A small insulating gap in an oxide can be modelled as a grid of resistors, three sites wide and three deep, with 0.9 V between the anode above and the cathode below. Positively charged oxygen vacancies enter from the anode and make the links around them conduct better. The first link of a column, the entry link, supplies the voltage that helps the next vacancy in. Whether that voltage survives depends on where the previous vacancy sits.

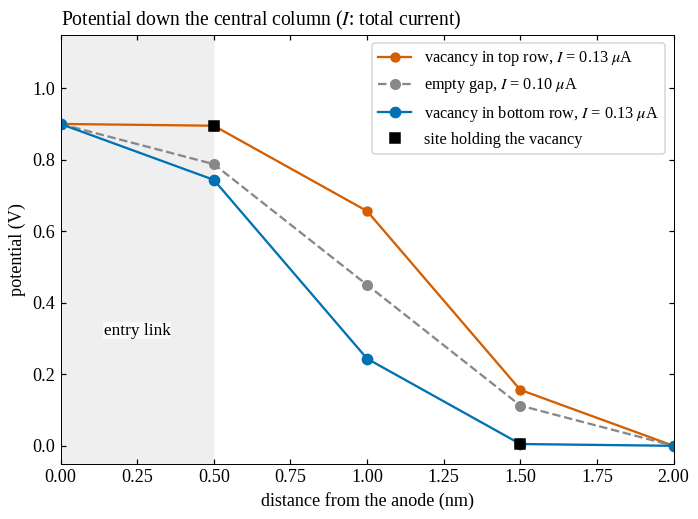

**Start with the empty gap.** In this model a link conducts 0.1 µS if neither end is occupied, 0.3 µS if one is, and 20 µS if both are. Electrodes count as occupied. The four links of an empty column therefore have resistances in the ratio 3 : 9 : 9 : 3, or 1 : 3 : 3 : 1. All three columns are alike, so no current flows sideways, and the voltage divides in the same ratio. That is the grey curve: gentle, steep, steep, gentle.

**Put a vacancy in the top row.** The entry link now has two occupied ends. Even if the whole current in the legend passed through it, the drop would be only

$$\frac{0.13\ \mu\text{A}}{20\ \mu\text{S}}\approx 0.007\ \text{V}.$$

So the orange line has to be almost flat across the shaded band. The missing voltage reappears further down.

**Put it in the bottom row instead.** Now the flat stretch lies at the cathode. Turn the figure by half a turn about its grey midpoint and orange lands on blue: the two networks are mirror images, which is why their total currents agree. The entry link, however, is back to 0.3 µS, and the column below it has lost resistance. More current flows through an unchanged link, so its drop must exceed the grey one.

**How large is the drop?** If the column stood alone, its resistances would be 3.33, 10, 3.33 and 0.05 MΩ, and the entry link would take

$$0.9\ \text{V}\times\frac{3.33}{16.7}\approx 0.18\ \text{V}.$$

Read the blue drop across the band: it falls short of this. The next two blue segments show why. They drop about 0.50 V and 0.24 V, which means currents of $0.50\times0.1=0.05$ µA and $0.24\times0.3\approx0.07$ µA. The extra 0.02 µA has come in from the neighbouring columns, without passing through this entry link.

**What this does to the next vacancy.** A vacancy of charge $+2e$ gains half its electrical energy by the top of the barrier, halfway along the link. Each volt of entry drop thus lowers the barrier by one electronvolt. At the right edge of the band, blue lies about 0.04 V below grey. With a thermal energy of 0.027 eV, that alone speeds up entry by $e^{0.04/0.027}\approx4$, before any extra heating is counted. By sinking to the bottom, a vacancy both frees the top site and strengthens the pull on its successor.